# How electron pressure raises the electron temperature

In a plasma held at fixed total pressure, electrons carry part of the pressure and the neutral gas carries the rest. Fewer neutrals mean less ionisation per electron, and the electron temperature must rise until production again matches wall loss. To first order in the electron share of the pressure, the rise is

$$
\frac{\delta T_e}{T_e}=\frac{a}{E_{iz}/T_e-\tfrac12},\qquad a=\frac{n_e e T_e}{p}.
$$

Two derivations follow. The first takes the local slope of the particle balance. The second solves the finite balance by successive corrections and encloses the answer between two bounds.

## Definitions and common premises

Electron temperatures and activation energies are in volts, so the electron pressure is $n_e e T_e$; the gas temperature $T_g$ is in kelvin. The plasma has one species of singly charged positive ion, with ion density equal to $n_e$. Densities are uniform in the bulk, and the ion pressure is set to zero. The total pressure is then

$$
p=n_g k_B T_g+n_e e T_e .
$$

The reference state has the same $p$ and gas temperature $T_g$, but no electron pressure. Its neutral density is $n_{g0}=p/(k_B T_g)$. Dividing the pressure equation by $p$ gives

$$
\frac{n_g}{n_{g0}}=1-a .
$$

Here $T_e$ is the operating temperature, with depletion present. The temperature that satisfies the particle balance at density $n_{g0}$ is called $T_0$, and the rise is $\delta T_e=T_e-T_0$.

Ionisation follows an Arrhenius law with constant $K_0$, and ions of mass $M$ enter the sheath at the Bohm speed:

$$
K_{iz}(T)=K_0e^{-E_{iz}/T},\qquad u_B(T)=\sqrt{\frac{eT}{M}} .
$$

For a cylinder of radius $R$ and length $L_c$, the sheath-edge density is $h_l n_e$ at the two ends and $h_R n_e$ at the side wall. The volume and the effective loss area are

$$
V=\pi R^2L_c,\qquad A_{\rm eff}=2\pi R^2h_l+2\pi RL_c h_R .
$$

The factors $h_l$ and $h_R$ have the same values in both states. Both temperatures lie below $2E_{iz}$.

## Route 1: the logarithmic slope of the balance

**Step 1. Equate volume production and wall loss.** Ionisation produces $n_g n_e K_{iz}V$ ions per unit time. The walls remove $n_e u_B A_{\rm eff}$. In steady state the two rates are equal, and $n_e$ cancels:

$$
n_g\,\frac{K_{iz}(T)}{u_B(T)}=\frac{A_{\rm eff}}{V}.
$$

The right side is the same in both states.

**Step 2. Compare the two states.** Define $\Lambda(T)=\ln[K_{iz}(T)/u_B(T)]$, where the argument of the logarithm is taken in a fixed unit. The balance gives

$$
\ln n_g+\Lambda(T_e)=\ln n_{g0}+\Lambda(T_0),
$$

and therefore

$$
\Lambda(T_e)-\Lambda(T_0)=-\ln(1-a).
$$

**Step 3. Find the slope.** Apart from a constant, $\Lambda=-E_{iz}/T-\tfrac12\ln T$. Differentiation gives

$$
T\frac{d\Lambda}{dT}=\frac{E_{iz}}{T}-\frac12 .
$$

The first term comes from ionisation. The second comes from the Bohm speed: hotter electrons also make the ions leave faster. The slope is positive for $T<2E_{iz}$, so $\Lambda$ can be inverted there.

**Step 4. Expand for small $a$.** Hold $T_e$ fixed and let $a$ become small. Since $\Lambda$ has a smooth inverse, $\delta T_e$ is of order $a$. Expansion about $T_e$ gives

$$
\Lambda(T_e)-\Lambda(T_0)
=\left(\frac{E_{iz}}{T_e}-\frac12\right)\frac{\delta T_e}{T_e}+O(a^2),
$$

while

$$
-\ln(1-a)=a+O(a^2).
$$

Equating the terms of first order yields

$$
\boxed{\frac{\delta T_e}{T_e}=\frac{a}{E_{iz}/T_e-\tfrac12}+O(a^2)}
$$

## Route 2: successive corrections to the finite balance

**Step 1. Count ionisations in one electron lifetime.** The plasma holds $n_eV$ electrons. In steady state electrons and ions leave at the same total rate, $n_eu_BA_{\rm eff}$. The mean electron lifetime is the number held divided by the loss rate:

$$
\tau=\frac{V}{u_BA_{\rm eff}} .
$$

To keep the population constant, each electron must on average cause one ionisation in this time:

$$
n_gK_{iz}\tau=1 .
$$

**Step 2. Form the ratio of the two states.** Dividing this condition at $(n_g,T_e)$ by the same condition at $(n_{g0},T_0)$ removes $K_0$, $M$ and the geometry:

$$
(1-a)\,
\exp\!\left(\frac{E_{iz}}{T_0}-\frac{E_{iz}}{T_e}\right)
\sqrt{\frac{T_0}{T_e}}=1 .
$$

Set $u=T_e/T_0$, $G=E_{iz}/T_e$ and $\ell=-\ln(1-a)$. Since $E_{iz}/T_0=Gu$, the logarithm of the ratio becomes

$$
G(u-1)-\tfrac12\ln u=\ell ,
$$

or

$$
u=1+\frac{\ell+\tfrac12\ln u}{G}.
$$

**Step 3. Correct repeatedly.** Start with $u_0=1$ and use

$$
u_{k+1}=1+\frac{\ell+\tfrac12\ln u_k}{G}.
$$

The first correction is $u_1-u_0=\ell/G$. It compensates for the missing neutrals while the Bohm speed keeps its reference value. The next correction compensates for the faster wall loss caused by the first one, and so on.

Let $s_k=u_{k+1}-u_k$. By the mean value theorem applied to the logarithm,

$$
s_{k+1}=\frac{s_k}{2G\xi_k},
$$

where $\xi_k$ lies between $u_k$ and $u_{k+1}$. For $0<a<1$, the first step is positive, so all steps are positive and $\xi_k>1$. Because $T_e<2E_{iz}$, we have $2G>1$. The steps therefore decrease at least as fast as a convergent geometric series, and $u_k$ approaches a limit $u_*$ that satisfies the balance.

This limit is the required solution. The condition $T_0<2E_{iz}$ means $u>1/(2G)$, and in that range the function $G(u-1)-\tfrac12\ln u$ increases with $u$. It takes the value $\ell$ at one point there.

**Step 4. Add the corrections.** Since $1<\xi_k<u_*$, each ratio $s_{k+1}/s_k$ lies between $1/(2Gu_*)$ and $1/(2G)$. Summing the two geometric series gives

$$
\frac{\ell}{G-1/(2u_*)}<u_*-1<\frac{\ell}{G-1/2}.
$$

As $a\to0$ at fixed $T_e$, $\ell/a\to1$. The upper bound then forces $u_*\to1$, and both bounds divided by $a$ approach the same value. Thus

$$
\frac{u_*-1}{a}\to\frac1{G-1/2}.
$$

Finally, $\delta T_e/T_e=1-1/u_*=(u_*-1)/u_*$, which has the same first-order coefficient. This gives

$$
\boxed{\frac{\delta T_e}{T_e}=\frac{a}{E_{iz}/T_e-\tfrac12}+O(a^2)}
$$

The $-\tfrac12$ is now visible as the sum of a feedback chain: depletion raises the temperature, the higher temperature speeds up loss, and the faster loss requires a further rise.

## What each route assumes

**Both routes** use the common premises: fixed total pressure and gas temperature, zero ion pressure, uniform bulk densities, fixed $h$ factors, Bohm loss and Arrhenius ionisation with constant $K_0$. They also assume a steady state in which direct ionisation of the neutral gas is the source of charge and the walls are the sink.

**Route 1** needs a smooth balance with a positive slope at $T_e$. Its first-order result uses the ionisation law through its local logarithmic slope. For another smooth $K_{iz}(T)$, the same steps replace $E_{iz}/T_e$ by $d\ln K_{iz}/d\ln T$ at $T_e$, provided that this slope exceeds $\tfrac12$.

**Route 2** uses the Arrhenius form at both $T_0$ and $T_e$. In return, its balance and its two bounds hold for finite $a$ between 0 and 1. Small $a$ enters at the last step, where the bounds are reduced to the linear formula.

## Worked case: a model argon helicon source

Take a model source with argon as the process gas, a total pressure of 5 mTorr (0.667 Pa), $n_e=$ 3 × 10¹⁷ m$^{-3}$ and an operating temperature $T_e=$ 3 V. The activation energy is an assumed model parameter, $E_{iz}=$ 16 V.

The electron pressure is 0.144 Pa, so

- the electron share of the pressure is $a=$ 0.216;
- the neutral density is 0.784 of its reference value;
- the denominator is $E_{iz}/T_e-\tfrac12=$ 4.83.

The linear formula gives $\delta T_e/T_e=$ 0.0448, or $\delta T_e=$ 0.134 V.

The finite balance of Route 2 provides a check. Its successive corrections are:

| Estimate | $T_e/T_0-1$ |
|---|---:|
| First | 0.0457 |
| Second | 0.0499 |
| Third | 0.0503 |
| Limit | 0.0503 |

The limit corresponds to $T_0=$ 2.86 V and $\delta T_e=$ 0.144 V. The linear formula falls short of this rise by 6.6 percent.

### The next term

The difference can be reduced by keeping the quadratic term. Write $\delta=\delta T_e/T_e$, so that $u=1/(1-\delta)$. The finite balance becomes

$$
\frac{G\delta}{1-\delta}+\tfrac12\ln(1-\delta)=-\ln(1-a).
$$

Expanding both sides to second order gives

$$
\left(G-\tfrac12\right)\delta+\left(G-\tfrac14\right)\delta^2
=a+\tfrac12a^2 .
$$

Substituting the linear result into the quadratic term on the left yields

$$
\delta=\frac{a}{G-\frac12}
+\frac{a^2}{G-\frac12}
\left[\frac12-\frac{G-\frac14}{(G-\frac12)^2}\right]+O(a^3).
$$

For the model source this gives $\delta T_e=$ 0.142 V, closer to the finite solution than the linear value.

The linear formula falls further below the finite balance as the electron density grows, and the quadratic term closes part of the gap. The curves show the rise $\delta T_e$ against $n_e$, with the total pressure held at 5 mTorr, the operating temperature at $T_e=$ 3 V and the activation energy at $E_{iz}=$ 16 V. The vertical line marks the density of the model source.

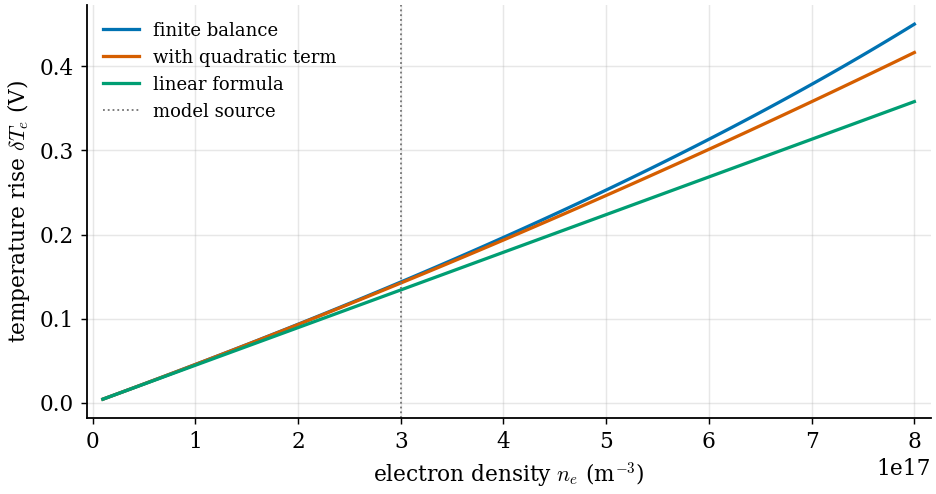

### Setting a density limit

Suppose that depletion may account for at most 2 percent of the operating temperature, with $p$, $T_e$ and $E_{iz}$ as above. For an allowed fraction $\eta$, the linear formula gives

$$
n_e=\frac{\eta\,p}{eT_e}\left(\frac{E_{iz}}{T_e}-\frac12\right),
$$

which is 1.34 × 10¹⁷ m$^{-3}$. The finite balance can be solved directly for $a$. With $u=1/(1-\eta)$,

$$
a=1-\sqrt{u}\,e^{-G(u-1)},\qquad n_e=\frac{a\,p}{eT_e}.
$$

This gives 1.30 × 10¹⁷ m$^{-3}$. The finite limit is the lower of the two, so it is the one to use for this model source.